\paragraph{Comment 1. What is held fixed.}
A heat sink has parallel channels of width $w$, height $H$ and length $L$, separated by fins of thickness $t$. The pitch is $w+t$ and the open fraction is $\phi=w/(w+t)$. The width $w$ is varied while $\phi$, $H$, $L$ and the pressure drop $\Delta p$ stay fixed, so $t=w(1-\phi)/\phi$ varies in proportion to $w$.

The premises are as follows.
\begin{itemize}
\item The channels are tall, $w\ll H$. The flow is that between parallel plates, and the heat that enters through the channel floor is left out. The lid is adiabatic.
\item The flow is laminar and developed, and the whole of $\Delta p$ balances wall friction.
\item The liquid has constant viscosity $\mu$, density $\rho$, specific heat $c$ and thermal conductivity $k$. Its diffusivity is $\alpha=k/(\rho c)$.
\item The base delivers a uniform heat flux $q$ per unit base area. Conduction along the flow and viscous heating are left out.
\item The Nusselt number ${\rm Nu}$ at the outlet is held constant as $w$ varies, at its value for a thermally developed profile.
\item The fins are efficient: at each distance $x$ from the inlet, the fin temperature is uniform over the height. Comment 7 relaxes this premise.
\end{itemize}
Resistances are referred to unit base area. They are temperature differences divided by $q$, and the temperature that counts is that of the wall at the outlet, measured from the liquid at the inlet. 

\paragraph{Comment 2. Where the factor 12 comes from.}
Let $y$ run from $-w/2$ to $w/2$ across the channel. The axial force balance is $\mu\,u''(y)=-\Delta p/L$. With $u=0$ at both walls, two integrations give
\begin{equation}
u(y)=\frac{\Delta p}{2\mu L}\left(\frac{w^2}{4}-y^2\right).
\end{equation}
The mean of $y^2$ over the channel is $w^2/12$, so the bracket has the mean $w^2/4-w^2/12=w^2/6$. The mean velocity is therefore
\begin{equation}
\bar u=\frac{w^2\Delta p}{12\,\mu L}.
\end{equation}

\paragraph{Comment 3. The caloric resistance.}
One channel collects the heat $q(w+t)L$ and carries the volume flow $\bar u wH$. The flow-weighted (bulk) temperature $T_b$ of the liquid thus rises between inlet and outlet by
\begin{equation}
T_b(L)-T_{\rm in}=\frac{q(w+t)L}{\rho c\,\bar u\,wH}=\frac{qL}{\rho c\,\phi H\bar u}.
\end{equation}
Division by $q$ and insertion of $\bar u$ give
\begin{equation}
r_{\rm cal}=\frac{A}{w^2},\qquad A=\frac{12\,\mu L^2}{\rho c\,\phi H\,\Delta p}.
\end{equation}
The factor $L^2$ has two sources: a longer channel collects more heat, and at fixed $\Delta p$ it also carries less liquid.

\paragraph{Comment 4. The convective resistance.}
The hydraulic diameter is four times the flow area divided by the wetted perimeter. For tall channels it is $4wH/(2H)=2w$. The Nusselt number is based on this length, so the heat-transfer coefficient is
\begin{equation}
h=\frac{{\rm Nu}\,k}{2w}.
\end{equation}
The two side walls of a channel offer the area $2H$ per unit length, and they pass the heat $q(w+t)$ per unit length. The wall flux is
\begin{equation}
q_w=\frac{q(w+t)}{2H}=\frac{qw}{2\phi H}.
\end{equation}
The wall stands above the bulk liquid by $q_w/h$, hence
\begin{equation}
r_{\rm conv}=\frac{q_w}{hq}=\frac{w}{2\phi H}\,\frac{2w}{{\rm Nu}\,k}=Bw^2,\qquad B=\frac{1}{{\rm Nu}\,k\,\phi H}.
\end{equation}
One factor $w$ comes from the coefficient $h$. The other comes from the wetted area per unit base area, $2\phi H/w$, which falls as the channels become wider and fewer.

\paragraph{Comment 5. The minimum, without differentiation.}
The sum of the two resistances can be written as a square plus a constant:
\begin{equation}
r(w)=\frac{A}{w^2}+Bw^2=\left(\frac{\sqrt A}{w}-\sqrt B\,w\right)^2+2\sqrt{AB}.
\end{equation}
The square vanishes at one positive width, given by $w_*^4=A/B$. This width is therefore the global minimum. The factors $\phi$ and $H$ cancel in the quotient, and with $k/(\rho c)=\alpha$
\begin{equation}
w_*^4=\frac{12\,{\rm Nu}\,\mu\,\alpha L^2}{\Delta p}.
\end{equation}
A vanishing square also means $A/w_*^2=Bw_*^2$: the caloric and the convective resistance are equal. Their sum is
\begin{equation}
r_*=2\sqrt{AB}=\frac{2L}{\phi H}\sqrt{\frac{12\,\mu}{\rho c\,k\,{\rm Nu}\,\Delta p}}.
\end{equation}
The equality rests on the exponents. For terms $Aw^{-m}$ and $Bw^{n}$ with positive $m$ and $n$, stationarity requires $mAw^{-m}=nBw^n$, and the terms are equal when $m=n$. Here both exponents are 2.

For a width $sw_*$ the sum is
\begin{equation}
\frac{r(sw_*)}{r_*}=\frac12\left(s^2+\frac1{s^2}\right),
\end{equation}
so with ${\rm Nu}$ held constant the formula gives $17/8$ at both $s=2$ and $s=1/2$.

If $\bar u$ were fixed instead of $\Delta p$, $r_{\rm cal}=L/(\rho c\phi H\bar u)$ would not contain $w$, the sum would increase with $w$, and no interior minimum would exist.

\paragraph{Comment 6. The value of Nu.}
Since $q_w$ does not depend on $x$, the thermally developed temperature rises at the same rate everywhere in the cross-section. The heat balance of a channel slice gives this rate as $2q_w/(\rho c\,\bar u w)$. Let $\eta=2y/w$, so that $u=\frac32\bar u(1-\eta^2)$, and write the temperature above that of the mid-plane as $(q_ww/2k)\,G(\eta)$. The energy equation $k\,\partial^2T/\partial y^2=\rho c\,u\,\partial T/\partial x$ becomes
\begin{equation}
G''=\tfrac32(1-\eta^2),\qquad G(0)=G'(0)=0,
\end{equation}
with the solution
\begin{equation}
G=\tfrac34\eta^2-\tfrac18\eta^4 .
\end{equation}
It satisfies $G'(1)=1$, which is the imposed wall flux. The wall value is $G(1)=5/8$, and the bulk value is
\begin{equation}
\int_0^1\tfrac32(1-\eta^2)\,G\,d\eta=\frac{39}{280}.
\end{equation}
The difference is $17/35$. Hence $h=q_w\big/\big[(q_ww/2k)(17/35)\big]=70k/(17w)$, and
\begin{equation}
{\rm Nu}=\frac{2wh}{k}=\frac{140}{17}.
\end{equation}
In decimals this is 8.235. It belongs to equal, uniform fluxes on both walls and to the length $2w$. A Nusselt number based on $w$ would be half as large, and the factor 12 in $w_*^4$ would then become 24.

\paragraph{Comment 7. How efficient the fins must be.}
Let the fins have the finite conductivity $k_m$, and let $z$ run from the base to the lid. The coefficient $h$ and the bulk temperature are taken as uniform over the height. The excess $\theta(z)$ of the fin over the bulk liquid obeys $k_mt\,\theta''=2h\theta$ with $\theta'(H)=0$, because each fin is wetted on two sides. Thus
\begin{equation}
\frac{\theta(z)}{\theta(0)}=\frac{\cosh[X(1-z/H)]}{\cosh X},\qquad
X^2=\frac{2hH^2}{k_mt}=\frac{{\rm Nu}\,k\,\phi H^2}{k_m(1-\phi)\,w^2}.
\end{equation}
The mean of this ratio over the height is the fin efficiency $E=\tanh X/X$. The convective resistance, now counted from the fin root, is $Bw^2/E$. For $X<\pi$ the series of $X\coth X$ gives
\begin{equation}
\frac{Bw^2}{E}=Bw^2\left(1+\frac{X^2}{3}-\frac{X^4}{45}+\dots\right)
=Bw^2+\frac{H}{3k_m(1-\phi)}-\frac{Bw^2X^4}{45}+\dots
\end{equation}
The first correction does not contain $w$, because $X^2$ varies as $1/w^2$ at fixed $\phi$. It raises the resistance and leaves $w_*$ in place. The width shifts first through the term in $X^4$.

To include all terms, put $w=sw_*$ and $X_*=X(w_*)$. Since $A/w_*^2=Bw_*^2$, the sum in units of $Bw_*^2$ is
\begin{equation}
g(s)=\frac1{s^2}+sX_*\coth\frac{X_*}{s},
\end{equation}
and its minimum gives the corrected width.

\paragraph{Comment 8. Is the temperature profile developed at the outlet?}
Insertion of $w_*^4$ into $\bar u=w_*^2\Delta p/(12\mu L)$ gives, at the best width,
\begin{equation}
\frac{\alpha L}{\bar u\,w_*^2}=\frac{12\,\mu\alpha L^2}{w_*^4\Delta p}=\frac1{\rm Nu}.
\end{equation}
The degree of thermal development at the outlet is thus the same for every liquid, length and pressure drop within the premises.

Let the liquid enter at the uniform temperature $T_{\rm in}$ with the parabolic velocity profile, and let $D$ be the departure from the developed temperature field. With $\xi=4\alpha x/(\bar uw^2)$,
\begin{equation}
\tfrac32(1-\eta^2)\,\frac{\partial D}{\partial\xi}=\frac{\partial^2D}{\partial\eta^2},\qquad \frac{\partial D}{\partial\eta}=0\ \text{ at }\ \eta=0,\,1.
\end{equation}
The developed field already carries the imposed flux, hence the zero slope at the wall. Solutions $Y(\eta)e^{-\lambda\xi}$ require $Y''+\frac32\lambda(1-\eta^2)Y=0$. With $\beta^2=\frac32\lambda$, the even solution is
\begin{equation}
Y=e^{-\beta\eta^2/2}\,{}_1F_1\!\left(\tfrac{1-\beta}{4};\tfrac12;\beta\eta^2\right),
\end{equation}
and $Y'(1)=0$ becomes
\begin{equation}
(1-\beta)\;{}_1F_1\!\left(\tfrac{5-\beta}{4};\tfrac32;\beta\right)={}_1F_1\!\left(\tfrac{1-\beta}{4};\tfrac12;\beta\right).
\end{equation}
The constant mode, $\lambda=0$, is absent: the bulk value of $D$ is zero at the inlet, and integration of the equation for $D$ over $\eta$ shows that it stays zero. The first positive root is $\beta_1=$ 4.287, which gives $\lambda_1=$ 12.25.

By the Sturm--Liouville theorem the modes are complete and orthogonal with the weight $1-\eta^2$. Every mode present decays at least as fast as $e^{-\lambda_1\xi}$, so the weighted root-mean-square of $D$ does too. At the outlet $\xi=4/{\rm Nu}=17/35$, and this measure of $D$ has fallen to at most 0.0026 of its inlet value.

\paragraph{Comment 9. The momentum flux of the liquid.}
The parabolic profile carries the momentum flux $\frac65\rho\bar u^2$ per unit flow area, since the mean of $\frac94(1-\eta^2)^2$ is $6/5$. Comment 8 gives $\bar u={\rm Nu}\,\alpha L/w_*^2$. With the Prandtl number ${\rm Pr}=\mu/(\rho\alpha)$,
\begin{equation}
\frac{6\rho\bar u^2}{5\Delta p}=\frac{6\rho\,{\rm Nu}^2\alpha^2L^2}{5\,w_*^4\,\Delta p}=\frac{\rm Nu}{10\,{\rm Pr}}.
\end{equation}
At the best width, this ratio depends on the liquid through Pr alone. A viscous liquid with a large Pr makes it small.

\paragraph{Comment 10. Outlet temperature or mean temperature.}
If the wall temperature averaged over the length is minimised instead, and $h$ is taken as constant along the whole channel, the mean bulk rise is half the outlet rise. Then $A$ is replaced by $A/2$, and the best width becomes $2^{-1/4}w_*$. The factor 12 thus belongs to the outlet convention of Comment 1.

\paragraph{Comment 11. Illustration: cold water--glycol in aluminium channels.}
The model heat sink has $L=$ 20 mm, $H=$ 1 mm and $\phi=$ 0.5. The pressure drop is 100 kPa, the base flux is 20 W/cm$^2$ and the liquid enters at 253 K. The properties of the liquid are assumed: $\mu=$ 0.015 Pa\,s, $\rho=$ 1100 kg/m$^3$, $c=$ 3200 J/(kg\,K) and $k=$ 0.4 W/(m\,K). The conductivity of the channel metal is also assumed, $k_m=$ 200 W/(m\,K). The results are those of this model.

The diffusivity is $\alpha=$ 0.114 mm$^2$/s. With ${\rm Nu}=140/17$ the best width is
\begin{equation}
w_*=\left(\frac{12\,{\rm Nu}\,\mu\,\alpha L^2}{\Delta p}\right)^{1/4}=0.161\ {\rm mm}.
\end{equation}
The fins have the thickness $t=$ 0.161 mm, and the aspect ratio is $H/w_*=$ 6.2. The mean velocity is 0.721 m/s.

The caloric resistance is 0.158 cm$^2$\,K/W and the convective resistance is 0.158 cm$^2$\,K/W. Their sum, 0.315 cm$^2$\,K/W, puts the outlet wall 6.30 K above the inlet liquid, at 259.3 K.

The falling caloric and the rising convective resistance cross at the width $w_*$ where their sum is smallest. Both resistances and the sum are plotted against $w$ for the liquid above, with $L=$ 20 mm, $H=$ 1 mm, $\phi=$ 0.5, $\Delta p=$ 100 kPa and ${\rm Nu}=140/17$ held fixed.

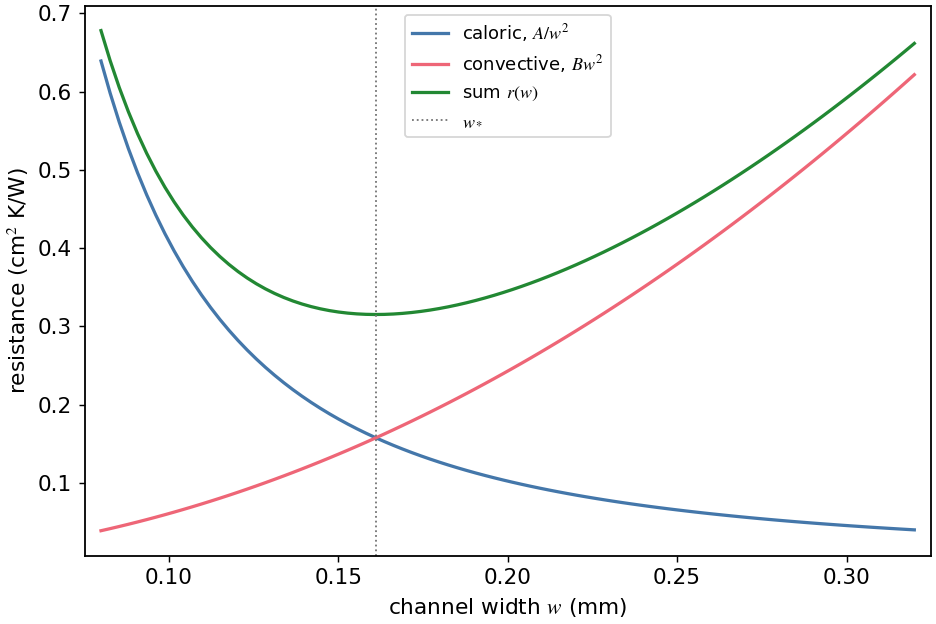

The Prandtl number is 120, so the momentum flux of Comment 9 amounts to 0.0069 of $\Delta p$.

For the assumed metal, $X_*=$ 0.797 and the fin efficiency is 0.831. The minimum of $g(s)$ lies at $s=$ 0.9980, so the shift of the best width is below one per cent. At $w_*$ the finite fin conductivity raises the outlet excess at the fin root to 6.94 K.